\paragraph{What is claimed, and from what.}
An ion of mass $M_1$ and laboratory energy $E$ meets an atom of mass $M_2$ at rest, with impact parameter $p$. The motion is classical and nonrelativistic, the collision is elastic, and the force comes from a central potential $V(r)$. This potential is smooth and positive, with $V'(r)<0$, for all $r>0$. It tends to zero as $r\to\infty$ and grows without bound as $r\to0$. The deflection angle $\Theta$ is measured in the centre-of-mass frame and counted positive for repulsion. With $r_0$ the distance of closest approach and $E_c$ the energy of relative motion, the claim is
\begin{equation}
\Theta\approx\Theta_N=\pi-\frac{\pi p}{N r_0}\sum_{j=1}^{N}g(u_j),\qquad u_j=\cos\frac{(2j-1)\pi}{4N},
\label{claim}
\end{equation}
\begin{equation}
g(u)=\sqrt{\frac{1-u^2}{D(u)}},\qquad D(u)=1-\frac{V(r_0/u)}{E_c}-\frac{p^2u^2}{r_0^2}.
\label{g}
\end{equation}
The comments below derive the formula, show what happens at the turning point, and give the quadrature error.

\paragraph{Why $E_c$ and not $E$.}
Let $v$ be the initial ion speed, so $E=M_1v^2/2$. The relative coordinate moves like one particle of reduced mass $\mu=M_1M_2/(M_1+M_2)$ with initial speed $v$. Hence
\begin{equation}
E_c=\tfrac12\mu v^2=\frac{M_2}{M_1+M_2}\,E .
\label{Ec}
\end{equation}

\paragraph{From the conservation laws to an angle.}
The angular momentum is $\mu vp$, so the polar angle $\varphi$, counted so that it increases along the orbit, obeys $\dot\varphi=vp/r^2$. Energy conservation reads
\begin{equation}
\tfrac12\mu\dot r^2+\tfrac12\mu r^2\dot\varphi^2+V(r)=E_c .
\end{equation}
Insert $\dot\varphi$ and divide by $E_c=\mu v^2/2$:
\begin{equation}
\dot r^2=v^2F(r),\qquad F(r)=1-\frac{V(r)}{E_c}-\frac{p^2}{r^2}.
\label{F}
\end{equation}
On the outgoing branch $\dot r>0$, and division of $\dot\varphi$ by $\dot r$ gives
\begin{equation}
\frac{d\varphi}{dr}=\frac{p}{r^2\sqrt{F(r)}} .
\end{equation}

\paragraph{Why there is one turning point.}
The derivative $F'(r)=-V'(r)/E_c+2p^2/r^3$ is positive, because $V'<0$. Also $F\to-\infty$ as $r\to0$ and $F\to1$ as $r\to\infty$. So $F$ has one zero $r_0$, and motion is allowed for $r\ge r_0$. The zero is simple, since $F'(r_0)>0$. Near it the integrand behaves as $(r-r_0)^{-1/2}$, which is integrable.

\paragraph{Where the factor 2 and the $\pi$ come from.}
The radial equation of motion is unchanged by time reversal about the instant of closest approach. The incoming and outgoing branches therefore sweep equal angles, and together they sweep
\begin{equation}
\Delta\varphi=2p\int_{r_0}^{\infty}\frac{dr}{r^2\sqrt{F(r)}} .
\end{equation}
Long before the collision the position vector points opposite to the initial velocity. Long after it, the position vector points along the final velocity. A straight path thus has $\Delta\varphi=\pi$, and the turn of the velocity is the shortfall from that value:
\begin{equation}
\Theta=\pi-2p\int_{r_0}^{\infty}\frac{dr}{r^2\sqrt{F(r)}} .
\label{scatter}
\end{equation}

\paragraph{The change of variable, with its limits.}
Put $u=r_0/r$. Then $dr/r^2=-du/r_0$, the point $r=r_0$ goes to $u=1$, and $r=\infty$ goes to $u=0$. The minus sign reverses the limits. Since $F(r_0/u)=D(u)$,
\begin{equation}
\Theta=\pi-\frac{2p}{r_0}\int_0^1\frac{du}{\sqrt{D(u)}}
=\pi-\frac{2p}{r_0}\int_0^1\frac{g(u)}{\sqrt{1-u^2}}\,du .
\label{uform}
\end{equation}
The second form multiplies and divides by $\sqrt{1-u^2}$. It is an identity, not an approximation.

\paragraph{What ``the singularity is removed'' means.}
A finite limit $g(1)$ would not by itself make $g$ smooth there. A factorisation settles both points. For $u>0$,
\begin{equation}
D'(u)=\frac{r_0V'(r_0/u)}{u^2E_c}-\frac{2p^2u}{r_0^2}<0 .
\label{Dprime}
\end{equation}
Because $D(1)=0$, integration from $u$ to 1 gives
\begin{equation}
D(u)=(1-u)\,h(u),\qquad h(u)=-\int_0^1D'\bigl(1-\sigma(1-u)\bigr)\,d\sigma .
\label{factor}
\end{equation}
The function $h$ is smooth and positive near $u=1$, as $D'$ is smooth and negative. Now cancel $1-u$ from $1-u^2=(1-u)(1+u)$:
\begin{equation}
g(u)^2=\frac{1+u}{h(u)} .
\label{smooth}
\end{equation}
Thus $g$ is smooth at the turning point, and the whole inverse-square-root singularity sits in the weight $1/\sqrt{1-u^2}$. With $h(1)=-D'(1)$ the limiting value is
\begin{equation}
g(1)=\left[\frac{p^2}{r_0^2}-\frac{r_0V'(r_0)}{2E_c}\right]^{-1/2}.
\label{gone}
\end{equation}
The bracket is positive even for $p=0$. Then the prefactor in \eqref{claim} vanishes and $\Theta_N=\pi$ for each $N$, as a head-on collision requires.

\paragraph{The quadrature in one line.}
Set $u=\cos\theta$. The weight cancels against $|du|=\sin\theta\,d\theta$:
\begin{equation}
I=\int_0^1\frac{g(u)}{\sqrt{1-u^2}}\,du=\int_0^{\pi/2}g(\cos\theta)\,d\theta .
\label{theta}
\end{equation}
Divide $[0,\pi/2]$ into $N$ equal cells of width $\pi/(2N)$. Their midpoints are $\theta_j=(2j-1)\pi/(4N)$. The midpoint rule is
\begin{equation}
I_N=\frac{\pi}{2N}\sum_{j=1}^{N}g(\cos\theta_j),
\label{mid}
\end{equation}
and $\Theta_N=\pi-(2p/r_0)I_N$ is \eqref{claim}.

\paragraph{Why $4N$ stands in the nodes.}
The Gauss--Mehler rule, also called Gauss--Chebyshev, with $2N$ nodes on $[-1,1]$ has equal weights $\pi/(2N)$ and nodes $\cos[(2j-1)\pi/(4N)]$ for $j=1,\dots,2N$. Extend $g$ to negative $u$ by $g(-u)=g(u)$. The nodes come in pairs $\pm u_j$, so half of the full sum is \eqref{mid}. There are $N$ evaluations, but the rule behind them has $2N$ nodes.

\paragraph{A check on the prefactor.}
Take $V=A/r^2$ with $A>0$. The turning point satisfies $r_0^2=p^2+A/E_c$, so
\begin{equation}
D(u)=1-\frac{A/E_c+p^2}{r_0^2}\,u^2=1-u^2,\qquad g(u)=1 .
\end{equation}
The sum is $N$, and $\Theta_N=\pi(1-p/r_0)$ for each $N$. The integral in \eqref{theta} is $\pi/2$, so \eqref{uform} gives the same angle.

\paragraph{The error, written out.}
Let $G(\theta)=g(|\cos\theta|)$. It is even and has period $\pi$. Suppose its cosine series converges absolutely:
\begin{equation}
G(\theta)=\sum_{k=0}^{\infty}c_k\cos 2k\theta .
\end{equation}
Integration over $[0,\pi/2]$ leaves $I=\pi c_0/2$. For the sum over nodes, put $\alpha=k\pi/(2N)$, so that $2k\theta_j=(2j-1)\alpha$. The identity
\begin{equation}
2\sin\alpha\cos(2j-1)\alpha=\sin2j\alpha-\sin(2j-2)\alpha
\end{equation}
telescopes, and for $\sin\alpha\ne0$
\begin{equation}
\sum_{j=1}^N\cos(2j-1)\alpha=\frac{\sin2N\alpha}{2\sin\alpha}=\frac{\sin k\pi}{2\sin\alpha}=0 .
\label{tele}
\end{equation}
The exceptions are $k=2Nm$ with integer $m$. There $\alpha=m\pi$, each cosine equals $(-1)^m$, and the sum is $(-1)^mN$. Therefore
\begin{equation}
I_N-I=\frac{\pi}{2}\sum_{m=1}^{\infty}(-1)^mc_{2Nm},
\label{alias}
\end{equation}
\begin{equation}
\Theta_N-\Theta=-\frac{\pi p}{r_0}\sum_{m=1}^{\infty}(-1)^mc_{2Nm}.
\label{error}
\end{equation}

\paragraph{What this says about polynomials.}
The power $\cos^{2n}\theta$ contains $\cos2k\theta$ with $k\le n$. By \eqref{alias} the rule is exact for even polynomials in $u$ up to degree $4N-2$. For $u^{4N}$ the coefficient $c_{2N}$ is $2^{1-4N}$, and the error is $I_N-I=-\pi/2^{4N}$. The degree of exactness is thus that of the $2N$-node rule.

\paragraph{The other end, $u=0$.}
The point $u=0$ is $r=\infty$. The even extension replaces $V(r_0/u)$ by $V(r_0/|u|)$, and this can create a kink even though nothing diverges. Let the potential be a screened Coulomb potential,
\begin{equation}
V(r)=\frac{C}{r}\,\Phi(r/a),\qquad C=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},\qquad
\Phi(x)=\sum_{i=1}^4A_ie^{-B_ix},
\label{pot}
\end{equation}
with screening length $a$ and all $A_i,B_i>0$. This is the form of the universal potential. It meets the premises on $V$, since each term is a product of positive functions with negative derivatives. Then
\begin{equation}
\frac{V(r_0/|u|)}{E_c}=\frac{C|u|}{E_cr_0}\sum_{i=1}^4A_i\exp\!\left(-\frac{B_ir_0}{a|u|}\right).
\end{equation}
Each derivative for $u\neq0$ is a finite sum of powers of $1/|u|$ times these exponentials, and so tends to zero as $u\to0$. The even extension is smooth at $u=0$. With \eqref{smooth} at $|u|=1$ and $D>0$ in between, $G$ is smooth for all $\theta$.

\paragraph{The resulting rate.}
For $k\ge1$ the coefficient is $c_k=(2/\pi)\int_0^{\pi}G\cos2k\theta\,d\theta$. Integrate by parts $q$ times; periodicity cancels the boundary terms. If $K_q$ is the maximum of $|d^qG/d\theta^q|$, then $|c_k|\le2K_q/(2k)^q$. For each integer $q\ge2$, \eqref{error} yields
\begin{equation}
|\Theta_N-\Theta|\le\frac{2\pi p}{r_0}\,\frac{K_q\,\zeta(q)}{(4N)^q},\qquad \zeta(q)=\sum_{m=1}^{\infty}m^{-q}.
\label{bound}
\end{equation}
At fixed $p$ and $E_c$ the error therefore falls faster than any fixed power of $1/N$.

\paragraph{The same rule without screening.}
Put $\Phi=1$ and $s=p/r_0$, with $0<s<1$. The condition $D(1)=0$ gives $C/(E_cr_0)=1-s^2$, and
\begin{equation}
D(u)=(1-u)(1+s^2u),\qquad g(u)=\sqrt{\frac{1+u}{1+s^2u}} .
\end{equation}
Completing the square turns $D$ into
\begin{equation}
D(u)=\left(\frac{1+s^2}{2s}\right)^2-\left(su+\frac{1-s^2}{2s}\right)^2 .
\end{equation}
The integral in \eqref{uform} is then an arcsine, whose argument is 1 at the upper limit:
\begin{equation}
\Theta=2\arcsin\frac{1-s^2}{1+s^2}.
\label{coul}
\end{equation}
Here $g'(0^+)=(1-s^2)/2$, so the even extension has a kink at $u=0$. Let $f(\theta)=g(\cos\theta)$ and let $\eta=\pi/(2N)$ be the cell width. Taylor expansion about a midpoint shows that the cell integral exceeds $\eta f(\theta_j)$ by $\eta^3f''(\theta_j)/24+O(\eta^5)$. Summing over cells,
\begin{equation}
I-I_N=\frac{\eta^2}{24}\bigl[f'(\pi/2)-f'(0)\bigr]+O(\eta^4).
\end{equation}
With $f'(0)=0$ and $f'(\pi/2)=-g'(0^+)$,
\begin{equation}
\Theta_N-\Theta=-\frac{\pi^2s(1-s^2)}{96N^2}+O(N^{-4}).
\label{coulerr}
\end{equation}
The turning point is treated equally well in both cases. The slower rate comes from the kink at $u=0$, which the $1/r$ tail of the potential produces through the term linear in $u$ in $D(u)$.

\paragraph{How well must $r_0$ be known?}
The cancellation in \eqref{smooth} uses $D(1)=0$. Suppose a program inserts $r_0(1+\delta)$, with $\delta>-1$, in place of $r_0$. Then $D(u)$ is replaced by $D\bigl(u/(1+\delta)\bigr)$. As $D$ decreases through zero at argument 1, the largest node $u_1$ gives a positive radicand if and only if $u_1<1+\delta$, that is,
\begin{equation}
\delta>-(1-u_1)=-2\sin^2\frac{\pi}{8N}.
\label{tol}
\end{equation}
For $\delta>0$ the sum stays real, but the denominator no longer vanishes at $u=1$. The computed $g$ then behaves as $|\sin\theta|$ times a constant near $\theta=0$. This is a kink, and the smoothness behind \eqref{bound} is lost.

\paragraph{A bracket for the root.}
Use $x=r/a$, $b=p/a$ and $\epsilon=E_ca/C$. The function in \eqref{F} becomes
\begin{equation}
F=1-\frac{\Phi(x)}{\epsilon x}-\frac{b^2}{x^2}.
\label{reduced}
\end{equation}
For $b>0$ it is negative at $x=b$. At $x=b+1/\epsilon$, provided $\Phi<1$ there,
\begin{equation}
x^2F>x\left(x-\frac1\epsilon\right)-b^2=b(x-b)=\frac b\epsilon>0 .
\end{equation}
The root $x_0=r_0/a$ lies between these two points.

\paragraph{From the angle to the recoil energy.}
The centre of mass moves at speed $w=M_1v/(M_1+M_2)$. In its frame the struck atom keeps the speed $w$ while its velocity turns by $\Theta$. Its laboratory velocity is the difference of two vectors of length $w$ at angle $\Theta$, which has length $2w\sin(\Theta/2)$. The transferred energy is
\begin{equation}
T=\tfrac12M_2\,4w^2\sin^2\frac\Theta2=\frac{4M_1M_2}{(M_1+M_2)^2}\,E\sin^2\frac\Theta2 .
\label{recoil}
\end{equation}

\paragraph{Numbers: boron on silicon.}
Take $E=$ 10000 eV, $M_1=$ 11.009 amu, $M_2=$ 27.977 amu, $Z_1=5$, $Z_2=14$ and $p=$ 0.02 nm. The universal potential enters as a model with assumed parameters. Its screening length is $a=\kappa a_0/(Z_1^{\nu}+Z_2^{\nu})$, where $a_0$ is the Bohr radius, with assumed $\kappa=$ 0.8854 and $\nu=$ 0.23. The assumed coefficients in \eqref{pot} are

\begin{center}
\begin{tabular}{ccc}
$i$ & $A_i$ & $B_i$\\
1 & 0.1818 & 3.2\\
2 & 0.5099 & 0.9423\\
3 & 0.2802 & 0.4029\\
4 & 0.02817 & 0.2016
\end{tabular}
\end{center}

These give $E_c=$ 7176 eV, $a=$ 0.0143 nm, $\epsilon=$ 1.02 and $b=$ 1.40. The condition $\Phi<1$ holds at the upper end of the bracket, and the root is $x_0=$ 1.551, or $r_0=$ 0.0221 nm.

For a comparison that uses neither $u$ nor the nodes, integrate \eqref{scatter} in $x=x_0+t^2$. Below $t=$ 0.001 replace $F$ by its linear term in $x-x_0$. Above $t=$ 10, where $x=x_1$, set $\Phi=0$; that part of the integral, including the factor $b$, is $\arcsin(b/x_1)$. Call the resulting angle $\Theta_{\rm ref}$.

The error with screening falls more and more steeply each time $N$ doubles, while the leading error without screening follows a straight line of slope $-2$ on the logarithmic axes. The points are $|\Theta_N-\Theta_{\rm ref}|$ for boron on silicon at $E=$ 10000 eV and $p=$ 0.02 nm. The line is the magnitude of the $N^{-2}$ term in \eqref{coulerr}, taken at the same ratio $s=p/r_0=$ 0.903.

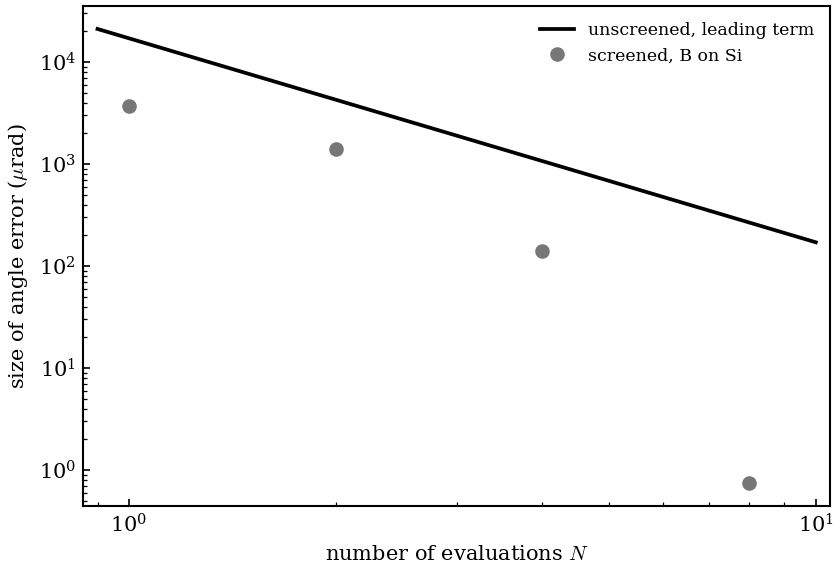

\begin{center}
\begin{tabular}{ccc}
$N$ & $\Theta_N$ (rad) & $\Theta_N-\Theta_{\rm ref}$ ($\mu$rad)\\
1 & 0.312034 & 3693.5\\
2 & 0.309738 & 1397.7\\
4 & 0.308481 & 140.7\\
8 & 0.308340 & -0.7
\end{tabular}
\end{center}

With $N=32$ the relative difference from $\Theta_{\rm ref}$ is below 0.000001. At this $N$, \eqref{tol} permits an underestimate of $r_0$ by a fraction smaller than 0.000301 before the first radicand turns negative. The deflection is $\Theta=$ 17.67 degrees in the centre-of-mass frame, and by \eqref{recoil} the model silicon atom receives $T=$ 191 eV.